# Boron-potential boundary between neighbouring borides

Two borides of one metal, $MB_m$ and $MB_n$ with $n>m\ge 0$, exchange boron with a gas of BCl$_3$, H$_2$ and HCl. The boron activity at which they coexist follows from their formation energies, and the gas equilibrium turns this activity into a condition on three partial pressures. The derivation is carried out for general $m$ and $n$, then specialised to Fe$_2$B and FeB.

## 1. Premises and conventions

1. Temperature $T$ and total pressure $P$ are uniform and constant.
2. Each boride is a stoichiometric solid of fixed composition. Surface and strain energies are left out of the model, and the chemical potentials of the solids are taken as independent of pressure.
3. The formula $MB_x$ contains one mole of metal atoms, so Fe$_2$B is written as two formula units of FeB$_{1/2}$. The value $x=0$ denotes the pure metal.
4. The gas is ideal. Its reactive species are BCl$_3$, H$_2$ and HCl, and the metal stays in the solids.
5. The standard pressure is $p_0$. Superscript $\circ$ marks standard chemical potentials at $T$: pure solid metal, pure solid boron, and each gas species as an ideal gas at $p_0$.

The Gibbs energy of formation per mole of metal atoms is

$$G(MB_x)=\mu(MB_x)-\mu_M^\circ-x\,\mu_B^\circ . \tag{1}$$

It follows that $G(MB_0)=0$ for the pure metal in its reference form. The boron activity $a_B$ is defined relative to pure solid boron by

$$\mu_B=\mu_B^\circ+RT\ln a_B . \tag{2}$$

Here $\mu_B$ is the Gibbs energy that a boron source loses per mole of boron withdrawn from it. This definition does not require solid boron to be present.

## 2. Coexistence of two borides

Let $d\varepsilon$ moles of metal atoms pass from $MB_m$ to $MB_n$:

$$MB_m+(n-m)\,\mathrm{B(source)}\longrightarrow MB_n . \tag{3}$$

The solids gain $[\mu(MB_n)-\mu(MB_m)]\,d\varepsilon$, and the source loses $(n-m)\mu_B\,d\varepsilon$. The total Gibbs energy of solids and source therefore changes by

$$\frac{dG_{\rm tot}}{d\varepsilon}=\mu(MB_n)-\mu(MB_m)-(n-m)\mu_B . \tag{4}$$

Equation (1) gives $\mu(MB_x)=G(MB_x)+\mu_M^\circ+x\mu_B^\circ$. Inserting this for both borides, together with (2), yields

$$\begin{aligned}
\frac{dG_{\rm tot}}{d\varepsilon}
&=G(MB_n)-G(MB_m)+(n-m)\mu_B^\circ-(n-m)\left(\mu_B^\circ+RT\ln a_B\right)\\
&=G(MB_n)-G(MB_m)-(n-m)RT\ln a_B .
\end{aligned}\tag{5}$$

The metal reference has cancelled because both formulas contain the same amount of metal.

At constant $T$ and $P$, equilibrium requires the total Gibbs energy to be stationary when both borides are present, since $d\varepsilon$ can then have either sign. Setting (5) to zero gives the boundary activity $a_B^*$:

$$\boxed{\;\ln a_B^*=\frac{G(MB_n)-G(MB_m)}{(n-m)RT}\;} \tag{6}$$

With (6), equation (5) becomes

$$\frac{dG_{\rm tot}}{d\varepsilon}=-(n-m)RT\ln\frac{a_B}{a_B^*}. \tag{7}$$

For $a_B>a_B^*$ the derivative is negative, and the conversion to the boron-richer $MB_n$ lowers the Gibbs energy. For $a_B<a_B^*$ the reverse conversion does so.

### The same result from a two-phase mixture

Let a mixture of the two borides have the mean composition $x$, with $m<x<n$, and let $\varphi$ be the fraction of metal atoms in $MB_n$. The boron balance $x=(1-\varphi)m+\varphi n$ gives $\varphi=(x-m)/(n-m)$. The formation energy of the mixture per mole of metal atoms is

$$\bar G(x)=\frac{(n-x)\,G(MB_m)+(x-m)\,G(MB_n)}{n-m}. \tag{8}$$

Adding $dx$ moles of boron at the potential $\mu_B$ raises the Gibbs energy of the mixture by $\mu_B\,dx$ and the subtracted reference term by $\mu_B^\circ\,dx$. Hence

$$RT\ln a_B=\frac{d\bar G}{dx}=\frac{G(MB_n)-G(MB_m)}{n-m}, \tag{9}$$

which is (6). The right-hand side does not contain $x$, so the activity is constant over the whole two-phase range.

## 3. When the two borides are neighbours

Equation (6) compares two phases. For the boundary to belong to the equilibrium diagram, no third phase may have a lower Gibbs energy there. For a solid in contact with the boron source, the quantity to compare per mole of metal atoms is

$$\Phi_x=G(MB_x)-x\,RT\ln a_B , \tag{10}$$

because (5) is the difference $\Phi_n-\Phi_m$. Let $MB_j$ be any third phase. At the boundary activity,

$$\Phi_j-\Phi_m=G(MB_j)-\left[G(MB_m)+(j-m)\,\frac{G(MB_n)-G(MB_m)}{n-m}\right]. \tag{11}$$

The bracket is the value at $x=j$ of the straight line through the points of $MB_m$ and $MB_n$ in a plot of $G(MB_x)$ against $x$. The two borides are neighbours in the stable sequence if the point of every other phase lies above this line.

Solid boron contains no metal and needs its own condition. Precipitation of one mole of boron from the source changes the Gibbs energy by $\mu_B^\circ-\mu_B=-RT\ln a_B$. This is positive for $a_B<1$, so solid boron does not form at the boundary if

$$G(MB_n)<G(MB_m), \tag{12}$$

with both energies counted per mole of metal atoms.

## 4. The boundary in the BCl$_3$–H$_2$–HCl gas

The gas releases boron by the reaction

$$\mathrm{BCl_3(g)}+\tfrac32\,\mathrm{H_2(g)}=\mathrm{B}+3\,\mathrm{HCl(g)} . \tag{13}$$

At constant $T$ and $P$ the Gibbs energy of the gas changes by $\sum_i\mu_i\,dn_i$. Withdrawal of one mole of boron consumes one mole of BCl$_3$ and $\tfrac32$ moles of H$_2$, and it produces three moles of HCl. The Gibbs energy lost by the gas per mole of boron is therefore

$$\mu_B=\mu_{\rm BCl_3}+\tfrac32\,\mu_{\rm H_2}-3\,\mu_{\rm HCl}. \tag{14}$$

For the ideal gas, $\mu_i=\mu_i^\circ+RT\ln(p_i/p_0)$. Substitution gives

$$\mu_B=\mu^\circ_{\rm BCl_3}+\tfrac32\mu^\circ_{\rm H_2}-3\mu^\circ_{\rm HCl}+RT\ln Q, \tag{15}$$

$$Q=\frac{(p_{\rm BCl_3}/p_0)\,(p_{\rm H_2}/p_0)^{3/2}}{(p_{\rm HCl}/p_0)^3}. \tag{16}$$

The standard Gibbs energy of reaction (13), with pure solid boron as product, and its equilibrium constant $K$ are

$$\Delta_rG^\circ=\mu_B^\circ+3\mu^\circ_{\rm HCl}-\mu^\circ_{\rm BCl_3}-\tfrac32\mu^\circ_{\rm H_2}=-RT\ln K . \tag{17}$$

The standard terms in (15) are thus $\mu_B^\circ-\Delta_rG^\circ=\mu_B^\circ+RT\ln K$. Comparison of (15) with (2) gives

$$a_B=K\,Q . \tag{18}$$

At the boundary $a_B=a_B^*$, so that

$$\boxed{\;Q^*=\frac{(p_{\rm BCl_3}/p_0)(p_{\rm H_2}/p_0)^{3/2}}{(p_{\rm HCl}/p_0)^3}=\frac{a_B^*}{K}\;} \tag{19}$$

By (7) and (18), a gas with $Q>Q^*$ converts $MB_m$ to $MB_n$, and a gas with $Q<Q^*$ converts $MB_n$ to $MB_m$. Temperature and three partial pressures are four variables. Equation (19) is one condition on them, so three remain free along the boundary.

### Independence of the boron reference

Let another form of boron be chosen as the reference, with a standard potential higher by $\delta$. By (1), $G(MB_x)$ changes by $-x\delta$, and the quotient $[G(MB_n)-G(MB_m)]/(n-m)$ changes by $-\delta$. By (17), $\Delta_rG^\circ$ changes by $+\delta$. From (6), (17) and (19),

$$RT\ln Q^*=\frac{G(MB_n)-G(MB_m)}{n-m}+\Delta_rG^\circ , \tag{20}$$

and the two changes cancel. The activity $a_B^*$ and the constant $K$ depend on the choice of reference, while the gas composition at the boundary does not. The same form of boron must therefore be used in both.

## 5. Dependence on pressure and temperature

**Total pressure.** With mole fractions $y_i=p_i/P$, the powers of $P$ in (16) add up to $1+\tfrac32-3=-\tfrac12$. Equation (18) becomes

$$a_B=K\,\frac{y_{\rm BCl_3}\,y_{\rm H_2}^{3/2}}{y_{\rm HCl}^3}\left(\frac{P}{p_0}\right)^{-1/2}. \tag{21}$$

At fixed mole fractions and temperature, a lower total pressure raises the boron activity. The boundary activity (6) does not depend on $P$ under premise 2, so a reduction of $P$ moves the gas towards the field of the boron-richer boride.

**Temperature.** The Gibbs–Helmholtz relation at constant pressure reads $\partial(G/T)/\partial T=-H/T^2$. It applies to each formation energy and to $\Delta_rG^\circ$. Division of (20) by $RT$ and differentiation give

$$\frac{d\ln Q^*}{dT}=-\frac{\Delta H_b}{RT^2},\qquad
\Delta H_b=\frac{H(MB_n)-H(MB_m)}{n-m}+\Delta_rH^\circ . \tag{22}$$

Here $H(MB_x)$ is the enthalpy of formation per mole of metal atoms, and $\Delta_rH^\circ$ is the standard enthalpy of reaction (13). Their combination $\Delta H_b$ is the enthalpy of boriding by the gas per mole of boron transferred. If it is positive, $Q^*$ falls with rising temperature.

## 6. Specialisation to Fe$_2$B and FeB

Let $G_{\rm Fe_2B}$ and $G_{\rm FeB}$ be formation energies per mole of the formulas as written. Premise 3 requires energies per mole of iron atoms:

$$m=\tfrac12,\quad G(MB_m)=\tfrac12G_{\rm Fe_2B};\qquad n=1,\quad G(MB_n)=G_{\rm FeB}. \tag{23}$$

With $n-m=\tfrac12$, equation (6) becomes

$$\ln a_B^*=\frac{G_{\rm FeB}-\tfrac12G_{\rm Fe_2B}}{\tfrac12RT}=\frac{2G_{\rm FeB}-G_{\rm Fe_2B}}{RT}. \tag{24}$$

The numerator is the standard Gibbs energy of Fe$_2$B + B = 2 FeB. Adding reaction (13) eliminates elemental boron:

$$\mathrm{Fe_2B}+\mathrm{BCl_3}+\tfrac32\,\mathrm{H_2}=2\,\mathrm{FeB}+3\,\mathrm{HCl}. \tag{25}$$

The equilibrium constant of (25) is

$$K_b=\exp\left[-\frac{2G_{\rm FeB}-G_{\rm Fe_2B}+\Delta_rG^\circ}{RT}\right]=\frac{K}{a_B^*}. \tag{26}$$

Both borides are pure solids of unit activity, so the law of mass action for (25) reads $K_b=1/Q^*$. This gives $Q^*=a_B^*/K$, in agreement with (19).

Two further boundaries delimit the fields of these borides in a system with the solids Fe, Fe$_2$B, FeB and B. For Fe and Fe$_2$B, equation (6) with $m=0$ and $n=\tfrac12$ gives

$$\ln a_B=\frac{\tfrac12G_{\rm Fe_2B}}{\tfrac12RT}=\frac{G_{\rm Fe_2B}}{RT}. \tag{27}$$

For FeB in contact with pure solid boron, $a_B=1$. Both borides have a field of their own if (27) lies below (24) and (24) lies below zero.

## 7. Numerical illustration at 1200 K

The calculation treats a model of the Fe–B system with the four solids named above. Its energies are assumed parameters at 1200 K, and the resulting activities and pressures belong to this model:

- assumed formation energy $G_{\rm Fe_2B}$ = −70 kJ/mol of Fe$_2$B;
- assumed formation energy $G_{\rm FeB}$ = −65 kJ/mol of FeB;
- assumed standard reaction energy $\Delta_rG^\circ$ = 40 kJ/mol for reaction (13).

The standard pressure is 10⁵ Pa. The gas is given by $p_{\rm H_2}$ = 8 × 10⁴ Pa and $p_{\rm HCl}$ = 10⁴ Pa, and the pressure of BCl$_3$ at the boundary is sought.

**Boron activity.** The numerator of (24) is −60 kJ/mol. Division by $RT$ = 9.98 kJ/mol gives $\ln a_B^*$ = −6.01, hence $a_B^*$ = 0.00245.

**Gas quotient.** Equation (17) gives $K$ = 0.0182. Equation (19) then gives $Q^*$ = 0.135.

**Pressure of BCl$_3$.** Solving (19) for this pressure yields

$$p^*_{\rm BCl_3}=p_0\,Q^*\,\frac{(p_{\rm HCl}/p_0)^3}{(p_{\rm H_2}/p_0)^{3/2}} , \tag{28}$$

which is 18.8 Pa for the given gas. The other two boundaries follow from (27) and from $a_B=1$ with the same $K$, $p_{\rm H_2}$ and $p_{\rm HCl}$:

| Coexisting solids | $\ln a_B$ | $a_B$ | $Q$ | $p_{\rm BCl_3}$ (Pa) |
|---|---|---|---|---|
| Fe and Fe$_2$B | −7.02 | 8.98 × 10⁻⁴ | 0.0494 | 6.91 |
| Fe$_2$B and FeB | −6.01 | 0.00245 | 0.135 | 18.8 |
| FeB and B | 0 | 1 | 55.1 | 7700 |

The activities increase down the table, so both borides have a field of their own in the model. At the given pressures of H$_2$ and HCl, Fe$_2$B is stable between the first and second pressures of BCl$_3$, and FeB between the second and third.

Which solid is stable when the gas contains more or less HCl? The plot shows the three boundary pressures of BCl$_3$ against $p_{\rm HCl}$ for the model energies at 1200 K, with $p_{\rm H_2}$ fixed at 8 × 10⁴ Pa. From bottom to top, the lines separate the fields of Fe, Fe$_2$B, FeB and solid boron, and all three rise as $p_{\rm HCl}^3$, so that a gas with more HCl needs a higher pressure of BCl$_3$ to form the same boride.

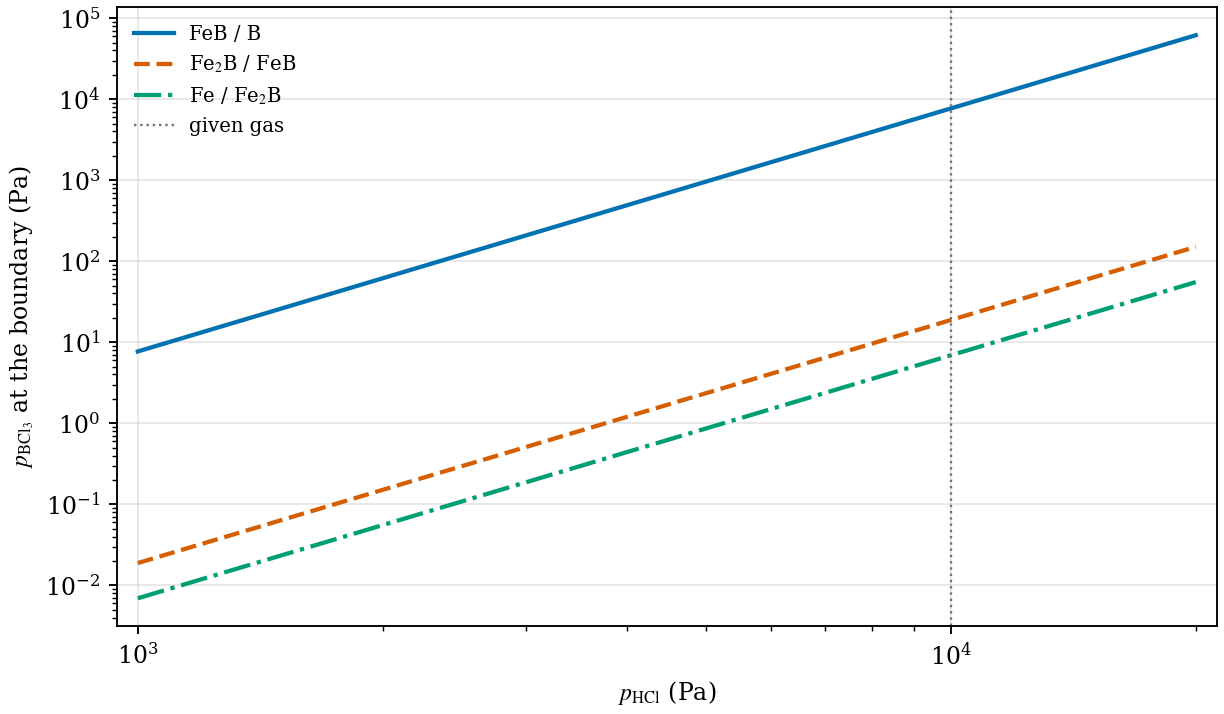

**Sensitivity to the assumed energies.** By (24), raising $G_{\rm FeB}$ by 1 kJ/mol multiplies $a_B^*$ by $\exp(2\,\delta G/RT)$, where $\delta G$ is the increase. The factor is 1.22. Raising $G_{\rm Fe_2B}$ by the same amount multiplies $a_B^*$ by $\exp(-\delta G/RT)$, which is 0.905. At fixed $K$, $p_{\rm H_2}$ and $p_{\rm HCl}$, equation (28) transfers the same factors to the boundary pressure of BCl$_3$.

For the model at 1200 K, the Fe$_2$B/FeB boundary thus lies at $a_B^*$ = 0.00245 and, in the given gas, at $p_{\rm BCl_3}$ = 18.8 Pa.